Two electrons in a harmonic trap: closed-form states and the Hartree–Fock correlation energy

The Hooke atom is a model of two nonrelativistic electrons that move in a three-dimensional isotropic harmonic trap of angular frequency ω and repel each other by the Coulomb force. We use atomic units, ħ = mₑ = e²/(4πε₀) = 1. Lengths are in bohr, energies in hartree (1 hartree = 27.211 eV) and ω in hartree/ħ. With position vectors x₁ and x₂ measured from the trap centre, the Hamiltonian is

H = −½∇₁² − ½∇₂² + ½ω²(|x₁|² + |x₂|²) + 1/|x₁ − x₂|.   (1)

The total wave function must change sign when the positions and spins of the electrons are exchanged. Since H contains no spin operator, its eigenstates can be chosen as products of a spatial function and a spin function.

Problem 1. Separate the motion

Rewrite H in terms of the centre of mass X = (x₁ + x₂)/2 and the relative vector x = x₁ − x₂, whose length is r. Find the lowest state of the centre of mass.

Predict: does the trap produce a term that couples X to x?

Solution. Insert x₁ = X + x/2 and x₂ = X − x/2. The cross terms cancel in the sum of squares:

|x₁|² + |x₂|² = 2|X|² + r²/2.

The chain rule gives ∇₁ = ½∇_X + ∇ₓ and ∇₂ = ½∇_X − ∇ₓ, so the cross terms cancel in the kinetic energy too. Therefore

H = [−¼∇_X² + ω²|X|²] + [−∇ₓ² + ¼ω²r² + 1/r].   (2)

The first bracket is an oscillator of mass 2 and frequency ω. Its ground state is exp(−ω|X|²), with energy 3ω/2. The second bracket describes a particle of mass 1/2 and contains the whole repulsion. If it has an eigenfunction ψ(x) with eigenvalue ε, then H has the eigenfunction and energy

Ψ = exp(−ω|X|²) ψ(x),   E = 3ω/2 + ε.   (3)

Problem 2. Attach the spin

The relative potential is central, so write ψ = f(r)Yₗₘ, where Yₗₘ is a spherical harmonic of the direction of x. Find the total spin that goes with each l.

Predict: what does exchanging the electrons do to X and to x?

Solution. Exchange leaves X unchanged and turns x into −x. Under this inversion Yₗₘ acquires the factor (−1)ˡ, and so does the spatial function Ψ.

The spin singlet, (↑↓ − ↓↑)/√2, is antisymmetric. The three triplet functions, ↑↑, (↑↓ + ↓↑)/√2 and ↓↓, are symmetric. The product of space and spin must be antisymmetric, so even l goes with the singlet and odd l with the triplet. In this way the spin selects the allowed spatial states, and with them the energies, although H does not act on it.

Problem 3. Remove the oscillator factor

The radial equation that follows from (2) is

−f″ − (2/r)f′ + [l(l + 1)/r² + ¼ω²r² + 1/r]f = εf,   (4)

where primes denote derivatives. Put f = GP with G = rˡ exp(−ωr²/4), and find the equation for P(r).

Predict: which of the three terms in the square bracket will survive?

Solution. From G′/G = l/r − ωr/2 we obtain

G″ + (2/r)G′ = [l(l + 1)/r² + ¼ω²r² − ω(l + 3/2)]G.

Thus G solves the problem without repulsion, with energy ω(l + 3/2). The product rule gives

f″ + (2/r)f′ = P[G″ + (2/r)G′] + G[P″ + (2(l + 1)/r − ωr)P′].

On substitution into (4) the centrifugal and trap terms cancel, and the Coulomb term survives:

−P″ + [ωr − 2(l + 1)/r]P′ + (1/r − δ)P = 0.   (5)

Here δ = ε − ω(l + 3/2) is the eigenvalue measured from the energy of G.

Problem 4. Find a closed-form solution

A constant P cannot solve (5), because nothing would cancel the term 1/r. Try P = 1 + ar.

Predict: count the powers of r that will appear. Are the two unknowns a and δ enough to remove them all?

Solution. With P′ = a and P″ = 0, equation (5) becomes

[1 − 2(l + 1)a]/r + (a − δ) + a(ω − δ)r = 0.

Three coefficients must vanish, so the frequency has to serve as a third unknown. The coefficient of 1/r gives a = 1/(2(l + 1)); this slope makes the kinetic energy cancel the Coulomb singularity. Since a is not zero, the coefficient of r gives δ = ω. The constant term then requires a = δ = ω.

A linear P therefore solves (5) if and only if

ω = 1/(2(l + 1)).   (6)

At this frequency the unnormalised relative wave function is

ψ = rˡ Yₗₘ [1 + r/(2(l + 1))] exp(−ωr²/4).   (7)

It is square integrable, and its eigenvalue is ε = ω(l + 3/2) + ω = ω(l + 5/2). Adding the centre-of-mass energy from (3) gives

E = ω(l + 4) = (l + 4)/(2(l + 1)).   (8)

No approximation to (1) was made in obtaining these states.

Problem 5. Identify the singlet and the triplet

Write out the cases l = 0 and l = 1 and locate each in the spectrum of its trap.

Predict: is the difference of their energies a singlet–triplet splitting?

Solution. The two Gaussians in (3) and (7) combine into exp[−ω(|x₁|² + |x₂|²)/2]. For l = 0 we have a singlet with ω = 1/2 and E = 2 hartree:

Ψ_S = N(1 + r/2) exp[−(|x₁|² + |x₂|²)/4],   (9)

where N normalises the function. For l = 1 we have a triplet with ω = 1/4 and E = 5/4 hartree. Its m = 0 member, written with the Cartesian components z₁ and z₂, is

Ψ_T ∝ (z₁ − z₂)(1 + r/4) exp[−(|x₁|² + |x₂|²)/8].   (10)

Three values of m and three spin functions make nine states of this energy.

The radial function in (7) has no node for r > 0. By Sturm's oscillation theorem it is the lowest radial state for its l. The lowest radial energy rises with l, because the centrifugal term does, and the centre of mass is already in its ground state. Hence (9) is the ground state at ω = 1/2, and (10) is a lowest triplet state at ω = 1/4.

The two states belong to different traps, so their energy difference is no splitting. To bound the splitting at ω = 1/4, take exp(−ω|X|² − ωr²/4) as a trial singlet. Its kinetic and trap energies add up to 3ω, and its mean of 1/r is √(2ω/π). By the variational principle the lowest singlet lies at or below the sum, 1.149 hartree. The lowest triplet thus lies above it by at least 0.101 hartree.

Problem 6. Bound the Hartree–Fock energy from above

From here on set ω = 1/2. In restricted Hartree–Fock theory both electrons occupy one normalised spatial orbital χ with opposite spins. The exchange integral between opposite spins vanishes, so the energy of this determinant is

E[χ] = 2⟨χ|h|χ⟩ + D(|χ|², |χ|²).   (11)

Here h = −½∇₁² + ½ω²|x₁|², and D(ρ, τ) = ∬ρ(x₁)τ(x₂)/|x₁ − x₂| d³x₁d³x₂ is the Coulomb energy between two densities. The Hartree–Fock energy E_HF is the minimum of (11) over χ. Evaluate (11) for the trial orbital

φ = (k/√π)^(3/2) u(s)/√n,   u = (1 + cs²) exp(−s²/2),   s = k|x₁|,

with an assumed shape parameter c = 0.15. Fix n by normalisation and optimise the scale k.

Predict: how do the kinetic, trap and repulsion energies scale with k?

Solution. They scale as k², 1/k² and k. To find the coefficients, write dμ = 4s² ds/(√π n), with all integrals over s running from 0 to ∞. Under the three-dimensional weight exp(−s²), the means of s², s⁴ and s⁶ are 3/2, 15/4 and 105/8. The normalisation ∫u² dμ = 1 and the derivative u′ = s(2c − 1 − cs²) exp(−s²/2) then give

n = 1 + 3c + 15c²/4,
A = ∫(u′)² dμ = (3/2 + 3c/2 + 33c²/8)/n,
B = ∫s²u² dμ = (3/2 + 15c/2 + 105c²/8)/n.

The density ρ = φ² produces a repulsive potential v = kg(s). Poisson's equation, ∇²v = −4πρ, becomes (sg)″/s = −4u²/(√π n). Differentiation confirms that the solution which is finite at the origin and vanishes at infinity is

g = erf(s)/s − (2c + 7c²/2 + c²s²) exp(−s²)/(√π n).

The repulsion energy is J = D(ρ, ρ) = Ck, with C = ∫gu² dμ. Altogether,

E[φ] = Ak² + ω²B/k² + Ck.   (12)

For the chosen c we find A = 1.184725 and B = 1.903259, and numerical integration gives C = 0.704429. Expression (12) is convex for k > 0, and its minimum satisfies 2Ak − 2ω²B/k³ + C = 0. The root is k = 0.73098 bohr⁻¹, where J = 0.51492 hartree and

E_HF ≤ E₊ = E[φ] = 2.03845 hartree.

Problem 7. Bound the Hartree–Fock energy from below

The excess of E₊ over 2 hartree has two possible sources: the choice of trial orbital and the restriction to one determinant. Separate them by finding a number below which (11) cannot fall for any χ.

Predict: what sign has the Coulomb self-energy of the difference between two densities?

Solution. For a real density d with potential v_d, we have D(d, d) = ∫|∇v_d|² d³x₁/(4π), which is non-negative. Taking d = |χ|² − ρ gives

D(|χ|², |χ|²) ≥ 2D(|χ|², ρ) − J.

Define the one-electron operator F = h + v, and call its lowest eigenvalue λ₀. Since D(|χ|², ρ) = ⟨χ|v|χ⟩, every normalised χ obeys

E[χ] ≥ 2⟨χ|F|χ⟩ − J ≥ 2λ₀ − J.   (13)

Predict: the mean η = ⟨φ|F|φ⟩ bounds λ₀ from above. What further information about φ could give a bound from below?

The variance σ² of F supplies it. The potential v is central, so the lowest eigenfunction of F is spherically symmetric, as is φ. The spherically symmetric levels of h are 3ω/2, 7ω/2 and so on. Because v is positive, the min–max principle places the second such level of F at or above b = 7ω/2.

Each spherically symmetric level λ of F therefore satisfies (λ − λ₀)(λ − b) ≥ 0. Averaging over the expansion of φ in these eigenfunctions gives

σ² + (η − λ₀)(η − b) ≥ 0.

For η < b this is Temple's inequality, λ₀ ≥ η − σ²/(b − η). Insert it into (13) and use E₊ = 2η − J:

E_HF ≥ E₋ = E₊ − 2σ²/(b − η).   (14)

The variance is σ² = ∫(Fu − ηu)² dμ, where

Fu = −½k²[s² − 3 + c(s⁴ − 7s² + 6)] exp(−s²/2) + [ω²s²/(2k²) + kg]u.

We have η = (E₊ + J)/2 = 1.27668 hartree, which is below b = 7/4 as required. Numerical integration gives σ² = 9.74 × 10⁻⁶ hartree², and hence E₋ = 2.03840 hartree.

Problem 8. Benchmark the correlation energy at ω = 1/2

Define the correlation energy as E_c = E − E_HF, with E the ground-state energy of (1). Bracket E_c. Then compare how state (9) and the trial determinant divide their energy between repulsion and one-electron terms.

Predict: does the true ground state lower both parts, or does it trade one against the other?

Solution. Problem 5 established E = 2 hartree, and Problems 6 and 7 gave E₋ ≤ E_HF ≤ E₊. Thus 2 − E₊ ≤ E_c ≤ 2 − E₋, or

-0.03845 hartree ≤ E_c ≤ -0.03840 hartree.   (15)

The width of this interval, 4.1 × 10⁻⁵ hartree, is less than one percent of |E_c|. It bounds what any improvement of the orbital could gain, so the rest of the gap is due to the restriction to one doubly occupied orbital.

For the repulsion in state (9), the centre-of-mass integral cancels against the normalisation and leaves

W = ⟨1/r⟩ = ∫r(1 + r/2)² exp(−r²/4) dr / ∫r²(1 + r/2)² exp(−r²/4) dr.

The integrals of r, r², r³ and r⁴ times exp(−r²/4), from 0 to ∞, are 2, 2√π, 8 and 12√π. Therefore

W = (4 + 2√π)/(8 + 5√π) = 0.4474 hartree.

The kinetic and trap energies together are 2 − W = 1.5526 hartree in state (9), against E₊ − J = 1.5235 hartree in the trial determinant. The ground state, whose factor 1 + r/2 gives more weight to configurations with the electrons far apart, thus makes a trade. Relative to that determinant it pays 0.0290 hartree in one-electron energy and saves 0.0675 hartree in repulsion.

Where does the saving in repulsion come from? The figure shows the probability density of the electron separation r at ω = 1/2, for state (9) and for the trial determinant with c = 0.15 and k = 0.73098 bohr⁻¹. The exact state moves probability from small separations to larger ones, which lowers the mean of 1/r from J = 0.5149 hartree to W = 0.4474 hartree.

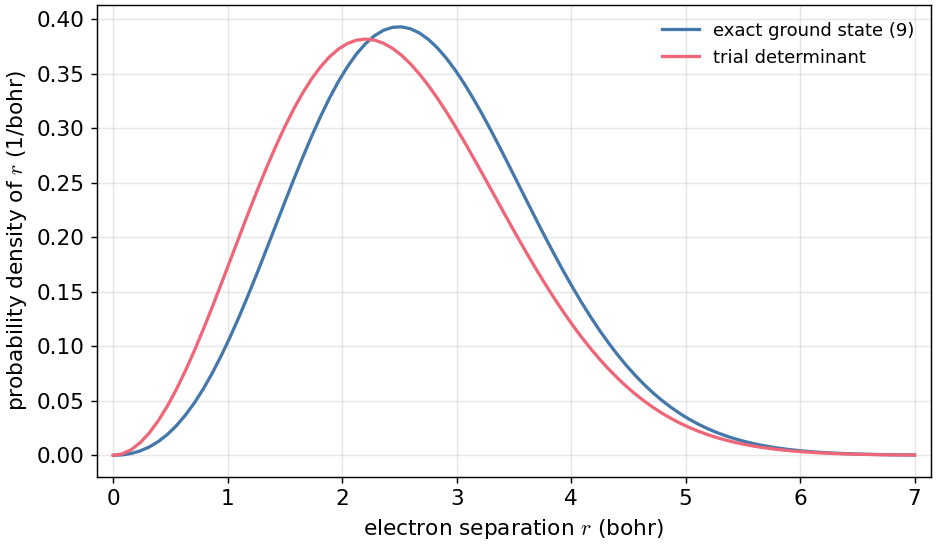

At the midpoint of (15), the correlation energy of the Hooke atom at ω = 1/2 is E_c = −0.0384 hartree, or −1.05 eV. Its magnitude is 1.9 percent of the ground-state energy of 2 hartree.